Electrode charges at constant potential and the capacitance fluctuation formula

Model and conventions

Two electrodes consist of N fixed sites in all, whose charges form the column vector q. Ions near the electrodes have the configuration R. In SI units the energy is

E(q, R) = ½ qᵀAq − bᵀq + E₀(R).

The matrix A holds the self-energies and mutual Coulomb interactions of the sites. It is symmetric, positive definite and independent of R. The entry bᵢ(R) is minus the electric potential that the ions produce at site i, and E₀ collects the terms that do not contain q. None of A, b and E₀ depends on the applied voltage.

Each electrode has at least one site. The vector d has the entry 1 on sites of the first electrode and 0 on sites of the second, so the first electrode carries the charge Q = dᵀq. The vector u has the entry 1 on every site.

A source holds the first electrode at the voltage ΔΨ above the second. It moves charge between them and adds none, so for initially uncharged electrodes electroneutrality means uᵀq = 0. The charge of the ions is not part of this constraint. In moving the charge Q the source does the work ΔΨ Q, so the energy of system and source together is

W = E − ΔΨ Q = ½ qᵀAq − fᵀq + E₀, with f = b + ΔΨ d.  (1)

The charges that minimise W at fixed R under the constraint are called Born–Oppenheimer (BO) charges.

Problem 1. The electrode charges

Find the BO charges. Show that they make each electrode an equipotential and that the minimum is unique.

Solution. With a Lagrange multiplier λ, the condition that W − λ uᵀq be stationary reads

Aq − f = λu, so that q = A⁻¹f + λ A⁻¹u.

The constraint uᵀq = 0 gives λ = −uᵀA⁻¹f / (uᵀA⁻¹u). The denominator is positive because A⁻¹ is positive definite. Inserting λ gives

q_BO = S(b + ΔΨ d), with S = A⁻¹ − A⁻¹u uᵀA⁻¹ / (uᵀA⁻¹u).  (2)

The potential of site i is ∂E/∂qᵢ = (Aq − b)ᵢ = λ + ΔΨ dᵢ. All sites of the first electrode therefore sit at λ + ΔΨ, and all sites of the second at λ.

Any other neutral charge vector is q_BO + η with uᵀη = 0. The term of W linear in η is ηᵀ(Aq_BO − f) = λ ηᵀu = 0. Writing W_BO for W at q_BO, we get

W(q_BO + η) = W_BO + ½ ηᵀAη.  (3)

The last term is positive for every nonzero η, so q_BO is the unique minimum.

Problem 2. The capacitance with the ions held fixed

Show that Su = 0 and SAS = S. Then find the electrode charge and W_BO as functions of ΔΨ.

Solution. Multiplying S by u gives A⁻¹u − A⁻¹u = 0. A constant added to all entries of b, which is a shift of the zero of potential, thus leaves the charges unchanged. Next, with the unit matrix I,

AS = I − u uᵀA⁻¹ / (uᵀA⁻¹u).

Multiplying from the left by S and using Su = 0 gives SAS = S. By its definition S is also symmetric.

From (2), the charge of the first electrode is

Q_BO = C₀ ΔΨ + Q_ion(R), with C₀ = dᵀSd and Q_ion = dᵀSb.  (4)

So C₀ is the capacitance at fixed R, equal to that of the cell without ions, and Q_ion is the charge that the ions induce.

The identity SAS = S gives C₀ = (Sd)ᵀA(Sd). If Sd were zero, the formula for AS would make d a multiple of u. Since d contains both zeros and ones, Sd is nonzero and C₀ > 0.

The same identity gives q_BOᵀA q_BO = fᵀSf. Equation (1) then becomes

W_BO = E₀ − ½ fᵀSf = E₀ − ½ bᵀSb − ΔΨ Q_ion − ½ C₀ ΔΨ².  (5)

Differentiating at fixed R and comparing with (4) yields

∂W_BO/∂ΔΨ = −Q_BO.  (6)

Problem 3. The fluctuation formula

Let the ions be classical and in equilibrium at temperature T, with β = 1/(k_B T), while the charges take their BO values in every configuration. Assume that R ranges over a bounded region independent of ΔΨ, on which b is bounded and E₀ is bounded below. Find the differential capacitance C_diff = ∂⟨Q_BO⟩/∂ΔΨ at fixed T.

Solution. Angle brackets denote averages with the Boltzmann probability

p(R) = exp(−βW_BO)/Z, with Z = ∫ exp(−βW_BO) dR.

For discrete ion positions a sum replaces the integral. The premises allow differentiation under the integral, and (6) gives

∂ ln Z/∂ΔΨ = β⟨Q_BO⟩.  (7)

With δQ_BO = Q_BO − ⟨Q_BO⟩, it follows that ∂p/∂ΔΨ = β δQ_BO p.

The voltage enters ⟨Q_BO⟩ = ∫ Q_BO p dR twice: through the charge in each configuration and through the probability of that configuration. The product rule gives

C_diff = ⟨∂Q_BO/∂ΔΨ⟩ + β⟨Q_BO δQ_BO⟩.

The first term is C₀ by (4). In the second, ⟨δQ_BO⟩ = 0 lets us replace Q_BO by δQ_BO. The result is

C_diff = dᵀSd + β⟨δQ_BO²⟩.  (8)

A variance cannot be negative, so C_diff ≥ C₀. Since C₀ ΔΨ is the same in all configurations, the variance in (8) is that of the induced charge Q_ion, evaluated at the applied voltage.

Problem 4. Which variance belongs in the formula?

Now treat the charges as classical thermal variables too, so that the pair (q, R) has the weight exp(−βW) on the plane uᵀq = 0. Relate the variance of Q in this full ensemble to C_diff.

Solution. Put q = q_BO + η. By (3) the weight is the product of exp(−βW_BO) and exp(−½ β ηᵀAη). Integrating the second factor over all neutral η gives a constant G that depends on neither R nor ΔΨ, because A depends on neither. The partition function is therefore Z_full = GZ, and ln Z_full has the same voltage derivatives as ln Z.

At fixed q and R, the voltage enters W through the linear term −ΔΨ Q. Hence

∂ ln Z_full/∂ΔΨ = β⟨Q⟩_full and ∂² ln Z_full/∂ΔΨ² = β²⟨δQ²⟩_full.

Comparison with (7) shows that both ensembles have the same mean charge, and so the same capacitance. Differentiating (7) once more gives ∂² ln Z/∂ΔΨ² = βC_diff. Together with (8),

C_diff = β⟨δQ²⟩_full, and ⟨δQ²⟩_full = ⟨δQ_BO²⟩ + k_B T C₀.  (9)

Minimising over the charges thus removes the variance k_B T C₀. The term dᵀSd must be added when the variance is that of BO charges. Adding it to β⟨δQ²⟩_full would count it twice.

Problem 5. A two-site electrode pair

Let each electrode be one site, so that d = (1, 0)ᵀ. The sites are a distance L apart in a uniform dielectric of relative permittivity ε_r. Each is a Gaussian charge cloud with density proportional to exp(−r²/w²), where r is the distance from its centre. Find A, S, Q_BO and W_BO.

Solution. Put k_C = 1/(4π ε₀ ε_r). By Gauss's law, the potential of one cloud per unit charge is

φ(r) = k_C erf(r/w)/r.

The convolution of two Gaussians of width w is a Gaussian of width √2 w. Two clouds therefore interact like a point charge and one cloud of that larger width. This gives the off-diagonal entries K of A, and the limit L → 0 gives the diagonal entries J:

K = k_C erf(L/(√2 w))/L, J = k_C √(2/π)/w.

The ratio erf(x)/x is proportional to the mean of exp(−t²) over 0 ≤ t ≤ x, so it decreases with x. Hence φ decreases with r, and J > K > 0.

The eigenvectors of A are u = (1, 1)ᵀ and v = (1, −1)ᵀ, with the positive eigenvalues J + K and J − K. Therefore

A⁻¹ = uuᵀ/[2(J + K)] + vvᵀ/[2(J − K)].

Since A⁻¹u = u/(J + K) and uᵀA⁻¹u = 2/(J + K), the subtraction in (2) removes the first term. What remains is

S = C₀ vvᵀ, with C₀ = 1/[2(J − K)].

The sites carry the charges Q_BO and −Q_BO, and (4) and (5) become

Q_BO = C₀(ΔΨ + b₁ − b₂), W_BO = E₀ − Q_BO²/(2C₀).  (10)

Problem 6. One mobile ion between the two sites

As a toy model of a mobile ion in a gate oxide, place site 1 at x = L/2 and site 2 at x = −L/2. A point ion of charge +e, where e is the elementary charge, occupies one of two traps on the axis at x = sa, with s = ±1 and 0 < a < L/2. Both traps have the same E₀.

Find C_diff by differentiating the mean charge, and again from (8). Evaluate it at T = 300 K for the assumed model parameters ε_r = 4, w = 0.5 nm, L = 3 nm and a = 0.5 nm.

Solution. The ion gives b₁ = −eφ(L/2 − sa) and b₂ = −eφ(L/2 + sa). Equation (10) becomes

Q_BO = C₀ ΔΨ − sQ₀, with Q₀ = eC₀[φ(L/2 − a) − φ(L/2 + a)] > 0.

At zero bias the site nearer to the ion is thus negative. Expanding the square in (10) and using s² = 1 gives W_BO = sQ₀ ΔΨ plus terms independent of s. With y = βQ₀ ΔΨ, the trap probabilities are

p(s) = exp(−sy)/(2 cosh y), so that ⟨s⟩ = −tanh y.

A positive bias drives the ion towards site 2. The mean charge is

⟨Q_BO⟩ = C₀ ΔΨ + Q₀ tanh y,

and its derivative with respect to ΔΨ is

C_diff = C₀ + βQ₀²/cosh² y.  (11)

For the second route, the variance is

⟨δQ_BO²⟩ = Q₀²(1 − ⟨s⟩²) = Q₀²/cosh² y.

Inserting it in (8) reproduces (11).

The assumed parameters give J = 0.574 V/e and K = 0.120 V/e. Then C₀ = 1.10 e/V, which is 1.76 × 10⁻¹⁹ F, and Q₀ = 0.196 e. The model's values at four voltages are:

ΔΨ (V) | p(−1) | ⟨Q_BO⟩ (e) | β⟨δQ_BO²⟩ (e/V) | C_diff (e/V)
0 | 1/2 | 0 | 1.489 | 2.589
0.1 | 0.820 | 0.236 | 0.878 | 1.978
0.2 | 0.954 | 0.398 | 0.261 | 1.361
0.4 | 0.998 | 0.635 | 0.014 | 1.114

By (11), the capacitance–voltage curve is a symmetric peak on the background C₀. At zero bias both traps are equally likely, the variance is largest, and the ion term exceeds C₀. Even there, using the BO variance without dᵀSd would miss 42.5 % of the capacitance. At large bias of either sign the ion settles in one trap, the variance tends to zero, and C_diff tends to C₀.

The ion term falls to half its peak where cosh y = √2, that is, at |y| = ln(1 + √2). Its full width at half maximum is therefore 2 ln(1 + √2) k_B T/Q₀ = 0.232 V.

Because tanh y runs from −1 to 1, the area between C_diff and C₀ over all voltages is 2Q₀ = 0.392 e at every temperature. This equals the charge that passes through the source when the ion hops from one trap to the other at fixed voltage.

The voltage ΔΨ runs through both signs in the plot of C_diff from (11), drawn for T = 150 K, 300 K and 600 K with ε_r, w, L and a held at their assumed values. Each curve is a symmetric peak on the same background C₀ = 1.10 e/V. Cooling raises the ion term at zero bias as 1/T and narrows the peak in proportion to T, so the area above C₀ stays 2Q₀.

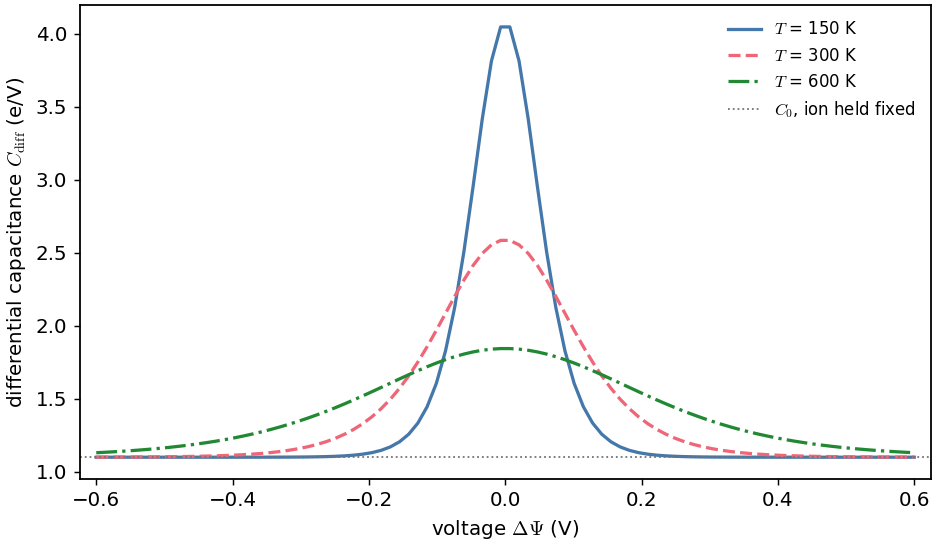

